Appendix: Ionic–covalent coupling at the outer crossings of a CsH model

Problem

The ¹Σ⁺ ion-pair curve of Cs⁺ + H⁻ crosses covalent curves of Cs + H at large internuclear distance R. Treat the system with the following model. Its parameters are assumed round values, and all results are those of the model.

The anion is a singlet of two electrons in one s orbital χ, with an assumed binding energy A = 0.75 eV. One electron is transferred. The other is a spectator: it keeps the orbital χ and forms with the proton a neutral atom, which acts on the active electron through a spherical well U of radius b. Outside the well, at distance ρ from the proton,

χ(ρ) = B exp(−κρ)/(ρ√(4π)),  A = ħ²κ²/(2mₑ).  (1)

The cation is a closed-shell core with a spherical potential V(r), equal to −Eₕa₀/r outside the core. Here Eₕ = 27.211 eV and a₀ = 0.05292 nm, so that e²/(4πε₀) = Eₕa₀ and ħ²/mₑ = Eₕa₀². The core binds covalent orbitals φ in three levels d, s and p (l = 2, 0, 1), with assumed binding energies I = 2.1, 1.6 and 1.2 eV and with quantum defects independent of energy.

Orbitals are real and normalised. Polarisation and spin–orbit coupling are omitted. Each crossing lies outside the core and is treated as a two-state problem, and V is taken as constant across the well. Terms of second order in the orbital tails are dropped: those in exp(−2κR), in the square of φ at the proton, and in the square of the overlap S = ⟨χ|φ⟩.

(a) Find the crossing radii Rₓ.

(b) Derive the coupling at a crossing in terms of B and φ.

(c) Evaluate the couplings and the gaps in the zero-range limit b → 0.

(d) Find the width and height of the peak in the radial non-adiabatic coupling. Find the probability of neutralisation in one passage through each crossing, for a head-on collision of the ions with centre-of-mass energy K = 0.1 eV and masses 133 amu and 1 amu.

Solution

(a) Crossing radii

The active electron has the Hamiltonian h = −(ħ²/2mₑ)∇² + V + U, with the zero of energy at Cs⁺ + H + e⁻. By the shell theorem, the mean of the Coulomb potential over the spherical density χ² is its value at the proton, up to terms in exp(−2κR). The element ⟨φ|U|φ⟩ is of second order in the tail of φ. The ionic and covalent energies are therefore

E₁ = −A − Eₕa₀/R,  E₂ = −I.

They are equal at

Rₓ = Eₕa₀/(I − A).  (2)

For the s level, Rₓ = (27.211 eV/0.85 eV) a₀ = 32.0 a₀. The d and p levels give 20.2 a₀ and 60.5 a₀.

(b) The coupling

Since φ is an eigenfunction of h − U with energy E₂, the coupling is

H₁₂ ≡ ⟨χ|h − E₂|φ⟩ = ⟨χ|U|φ⟩.

At the crossing, with ε = E − E₂, the secular equation reads ε² = (H₁₂ − εS)². Its roots are H₁₂/(1 + S) and −H₁₂/(1 − S). They are separated by 2|H₁₂|/(1 − S²), which is 2|H₁₂| to the order kept.

The Schrödinger equation of the free anion gives Uχ = (ħ²/2mₑ)(∇² − κ²)χ. Inside the well, φ obeys (ħ²/2mₑ)∇²φ = [I + V(R)]φ. At the crossing I + V(Rₓ) = A by Eq. (2), so ∇²φ = κ²φ there. Green's theorem then turns the integral over the well into one over its surface:

H₁₂ = (ħ²/2mₑ) ∫ (φ∇²χ − χ∇²φ) d³ρ
  = (ħ²/2mₑ) 4πb² [gχ′ − χg′] at ρ = b.

Here g(ρ) is the mean of φ over a sphere of radius ρ about the proton, and primes denote d/dρ. This mean satisfies (ρg)″ = κ²ρg and is regular at ρ = 0. Hence

g(ρ) = φ(Rₓ) sinh(κρ)/(κρ),

where φ(Rₓ) is the value of φ at the proton. With Eq. (1),

b²[gχ′ − χg′] = −Bφ(Rₓ) exp(−κb)[sinh(κb) + cosh(κb)]/√(4π) = −Bφ(Rₓ)/√(4π).

The radius b cancels, and

H₁₂ = −√π (ħ²/mₑ) B φ(Rₓ).  (3)

Take the polar axis along the line from the cation to the proton. Orbitals with a non-zero projection of angular momentum on this axis vanish on it, so by Eq. (3) only the σ orbital of each level couples. Its angular factor on the axis is √((2l + 1)/(4π)).

For two electrons the spatial singlet functions are

Ψ₁ = χ(1)χ(2),  Ψ₂ = [φ(1)χ(2) + χ(1)φ(2)]/√2.

The Hamiltonian is h(1) + h(2), and the spectator adds the same energy to both states. In ⟨Ψ₁|h(1) + h(2) − 2E₂|Ψ₂⟩ each of the two terms of Ψ₂ contributes H₁₂/√2. The remaining contributions contain ⟨χ|h − E₂|χ⟩, which vanishes at the crossing. The coupling of the ¹Σ⁺ states thus has the magnitude

W = √2 |H₁₂| = √(2π) (ħ²/mₑ) B |φ(Rₓ)|,  (4)

and the gap between the adiabatic curves is twice W.

(c) Zero-range values

For b → 0, Eq. (1) holds at all ρ > 0. Normalisation requires B²/(2κ) = 1, so

κ = √(2·A/Eₕ)/a₀ = 0.235 a₀⁻¹,  B = √(2κ) = 0.685 a₀^(−1/2).

Define γ and ν by I = ħ²γ²/(2mₑ) and ν = 1/(γa₀). Outside the core the radial part u(r)/r of φ obeys

d²u/dr² = [γ² − 2/(a₀r) + l(l + 1)/r²] u.

The decaying solution is a Whittaker function of z = 2γr,

u = C z^ν exp(−z/2) f(z),  f = t₀ + t₁ + t₂ + …,  (5)

where tₖ is proportional to z⁻ᵏ. Equating powers of z in the radial equation gives the terms of this asymptotic series:

t₀ = 1,  tₖ₊₁ = tₖ [l(l + 1) − (ν − k)(ν − k − 1)]/[(k + 1)z].

For an energy-independent quantum defect, the normalisation formula of quantum-defect theory gives

C = [a₀ν² Γ(ν + l + 1) Γ(ν − l)]^(−1/2).

Inserting the angular factor and B = √(2κ) in Eq. (4) yields

W = (ħ²/mₑ) √((2l + 1)κ) |u(Rₓ)|/Rₓ.  (6)

We sum f through t₄. The largest first omitted term among the three crossings is 7 × 10⁻⁶.

For the s level, ν = 2.916, z = 21.96, f = 0.756 and C = 0.108 a₀^(−1/2). These give u(Rₓ) = 0.0114 a₀^(−1/2) and φ(Rₓ) = 1.01 × 10⁻⁴ a₀^(−3/2). Equation (4) becomes

W = √(2π) × Eₕa₀² × 0.685 a₀^(−1/2) × 1.01 × 10⁻⁴ a₀^(−3/2) = 1.73 × 10⁻⁴ Eₕ = 4.70 meV.

The same steps for all three levels give:

Quantity | d | s | p
ν | 2.545 | 2.916 | 3.367
Rₓ (a₀) | 20.2 | 32.0 | 60.5
γRₓ | 7.92 | 11.0 | 18.0
f | 1.15 | 0.756 | 0.837
φ(Rₓ) (a₀^(−3/2)) | 6.10 × 10⁻⁴ | 1.01 × 10⁻⁴ | 7.67 × 10⁻⁷
W (meV) | 28.5 | 4.70 | 0.0358
Gap (meV) | 57.0 | 9.40 | 0.0717

For a given level f → 1 at large z, so Eqs. (4) and (5) give

W/B ∝ Rₓ^(ν−1) exp(−γRₓ).

The decay constant is that of the covalent orbital. By Eq. (2) it satisfies γ² = κ² + 2/(a₀Rₓ), so γ changes from one crossing to the next, as does the prefactor. From the d to the p crossing W falls by a factor of 800, while exp(−γRₓ) alone falls by the larger factor 2.3 × 10⁴.

(d) Non-adiabatic coupling and transfer probability

Across each crossing, take W and the two diabatic states as independent of R, and linearise the energy difference:

E₁ − E₂ = F(R − Rₓ),  F = Eₕa₀/Rₓ².

The adiabatic states follow from the diabatic ones by a rotation through an angle θ, with tan 2θ = 2·W/[F(R − Rₓ)]. The matrix element of d/dR between them has the magnitude

D(R) = |dθ/dR| = Δ/(2[(R − Rₓ)² + Δ²]),  Δ = 2·W/F.  (7)

This is a Lorentzian of half-width Δ and height D(Rₓ) = 1/(2Δ).

Let the nuclei move classically, with reduced mass μ = 0.993 amu. Ions that reach Rₓ on the ionic curve have gained the kinetic energy Eₕa₀/Rₓ = I − A, so their radial speed is

v = √(2(K + I − A)/μ).

With v constant across the crossing, the Landau–Zener formula gives the probability of passing from the ionic to the covalent state:

P = 1 − exp[−2πW²/(ħvF)].  (8)

At the s crossing, F = 26.6 meV/a₀ and ħv = 169 meV a₀. Therefore

2πW²/(ħvF) = 2π(4.70 meV)²/(169 meV a₀ × 26.6 meV/a₀) = 0.0309.

The results for the three crossings are:

Quantity | d | s | p
Δ (a₀) | 0.852 | 0.354 | 0.00963
D(Rₓ) (a₀⁻¹) | 0.587 | 1.41 | 51.9
v (m/s) | 1.68 × 10⁴ | 1.36 × 10⁴ | 1.03 × 10⁴
P | 0.306 | 0.0305 | 8.43 × 10⁻⁶

From the d to the s to the p crossing, the peak of D becomes narrower and higher while P decreases. The outermost crossing thus has the highest peak of non-adiabatic coupling and the smallest probability of neutralisation.

The plot below shows D from Eq. (7) against the distance |R − Rₓ| from each crossing, on logarithmic axes, with W and F held at their values at Rₓ. Each curve is flat at the height 1/(2Δ) close to the crossing, drops to half of this at the marked distance Δ, and then falls as Δ/[2(R − Rₓ)²]. The p peak is 88 times as high as the d peak and narrower by the same factor, so far from the crossing its tail is the lowest of the three.

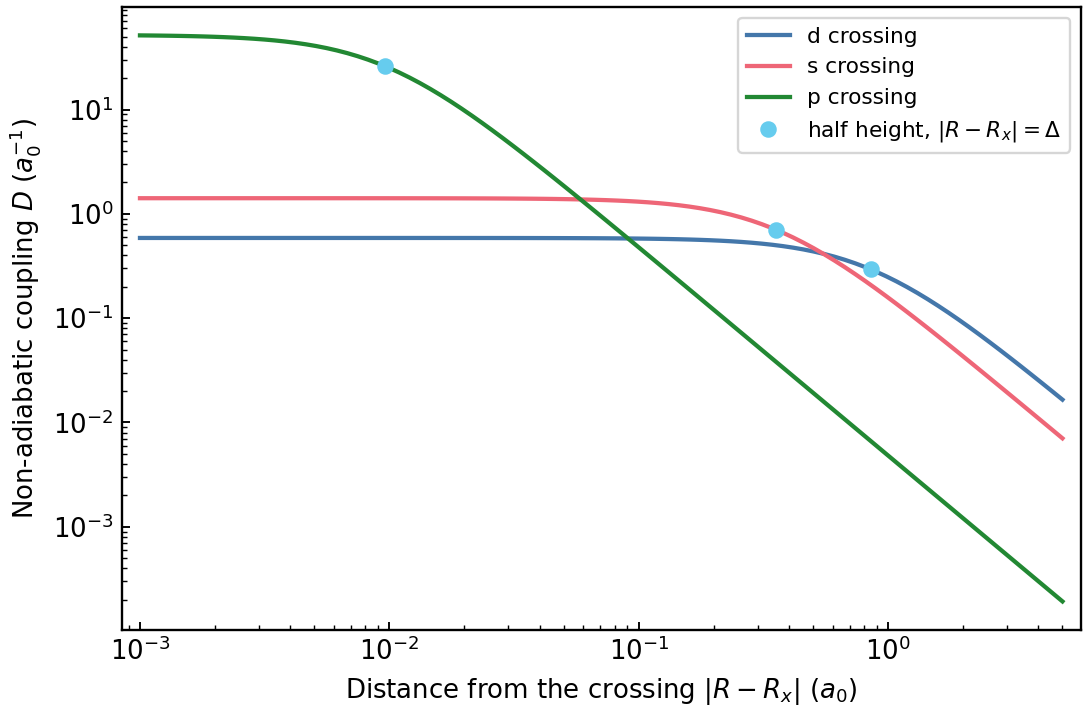

